\section*{How does the minimum size of a density test block respond to a changed setting?}

I am laying out square trench-isolation blocks of active density $\rho_1=0.7$ in a wide field of density $\rho_2=0.3$, to be polished with ceria. My model averages the layout density with a normalised Gaussian of assumed standard deviation $s=1.2$~mm. I read the effective density at the block centre and tolerate a relative contrast error $\varepsilon=0.05$. What happens to the minimum side if I change one thing at a time?
\begin{itemize}
\item[(a)] $s$ becomes 1.5~mm (also assumed).
\item[(b)] $\varepsilon$ becomes 0.025.
\item[(c)] $\rho_2$ becomes 0.5.
\item[(d)] The reading site moves $d=0.3$~mm from the centre, straight towards one edge.
\end{itemize}

\section*{Answer}

Let $w$ be the share of the kernel's weight that falls inside the block of side $L$. The Gaussian factorises along the two edges, so at the centre
\begin{equation}
w(L)=\left[\operatorname{erf}\!\left(\frac{L}{2\sqrt2\,s}\right)\right]^2,
\qquad
\rho_{\mathrm{eff}}=\rho_2+(\rho_1-\rho_2)\,w .
\end{equation}
The relative contrast error is $(\rho_1-\rho_{\mathrm{eff}})/(\rho_1-\rho_2)=1-w$. Since $w$ rises with $L$, the tolerance is met when $L\ge L_{\min}$, where
\begin{equation}
\left[\operatorname{erf}\!\left(\frac{L_{\min}}{2\sqrt2\,s}\right)\right]^2=1-\varepsilon .
\end{equation}
For your starting values, $L_{\min}=5.37$~mm.

\subsection*{Reasoning first}

\textbf{(a) Wider kernel: larger block.} The condition fixes the ratio $L_{\min}/s$, so the side grows in proportion to $s$.

\textbf{(b) Tighter tolerance: larger block.} More of the kernel must fit inside. Extending the slope of $\ln(1-w)$ at the old side to the new tolerance $\varepsilon'$ gives
\begin{equation}
\Delta L\approx\frac{\varepsilon\ln(\varepsilon/\varepsilon')}{w'(L_{\min})},
\qquad
w'(L)=\sqrt{\frac{2}{\pi}}\,\frac{1}{s}\,
\operatorname{erf}\!\left(\frac{L}{2\sqrt2\,s}\right)e^{-L^2/(8s^2)} .
\end{equation}

\textbf{(c) Denser surroundings: same block.} The densities cancel from the relative error. The absolute shortfall $\rho_1-\rho_{\mathrm{eff}}=\varepsilon(\rho_1-\rho_2)$ at $L_{\min}$ does shrink, in proportion to the contrast.

\textbf{(d) Off-centre site: larger block.} A strip of fixed width captures less of a Gaussian when it is shifted off the peak. The captured weight is now
\begin{equation}
w_d(L)=\frac12\operatorname{erf}\!\left(\frac{L}{2\sqrt2\,s}\right)
\left[\operatorname{erf}\!\left(\frac{L/2+d}{\sqrt2\,s}\right)
+\operatorname{erf}\!\left(\frac{L/2-d}{\sqrt2\,s}\right)\right].
\end{equation}
It is even in $d$, so the loss starts at second order:
\begin{equation}
w_d\approx w-\frac{d^2L}{4s^2}\,w'(L)
\quad\Rightarrow\quad
\Delta L\approx\frac{d^2}{4s^2}\,L_{\min}.
\end{equation}

\subsection*{Then the calculation}

Solving $w=1-\varepsilon$ afresh for (a) to (c), and $w_d=1-\varepsilon$ for (d), gives these changes in the minimum side:

\begin{center}
\begin{tabular}{lcc}
Change & Reasoned $\Delta L$ (mm) & Solved $\Delta L$ (mm)\\
\hline
(a) wider kernel & $+1.34$ & $+1.34$\\
(b) tighter tolerance & $+0.652$ & $+0.622$\\
(c) denser surroundings & 0 & 0\\
(d) off-centre site & $+0.0839$ & $+0.0829$
\end{tabular}
\end{center}

In (b) the slope estimate overshoots the solved value. In (c) the absolute density shortfall falls from 0.020 to 0.010, although the side stays put. For the changes you list, the wider kernel costs the most length, the tighter tolerance comes second, and the displaced site third.

The wider kernel's curve lies well to the right of the other two. Each curve gives the relative contrast error against the side $L$: at the centre for $s=1.2$~mm and $s=1.5$~mm, and at $d=0.3$~mm off centre for $s=1.2$~mm. The minimum side is where a curve meets the horizontal line of the chosen tolerance, $\varepsilon=0.05$ or 0.025.

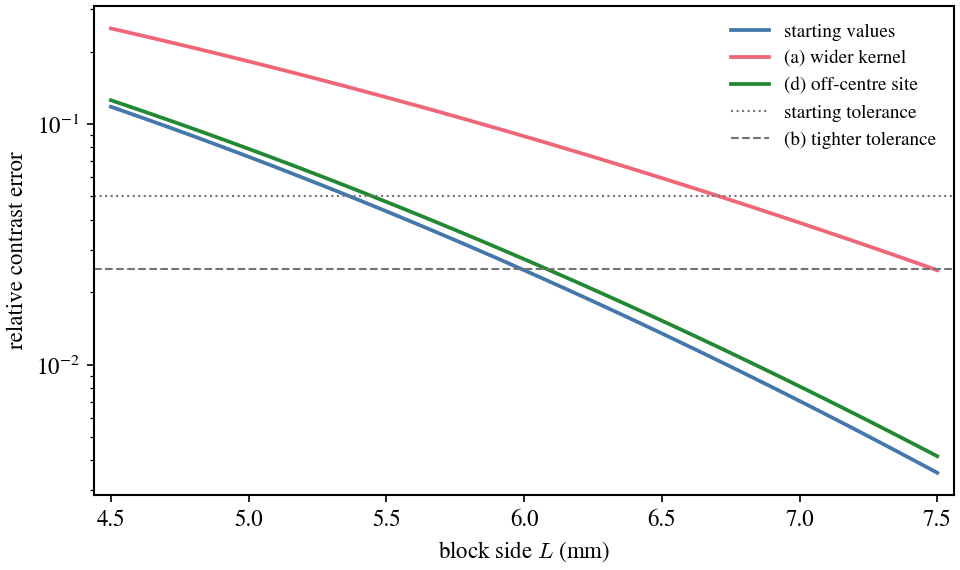

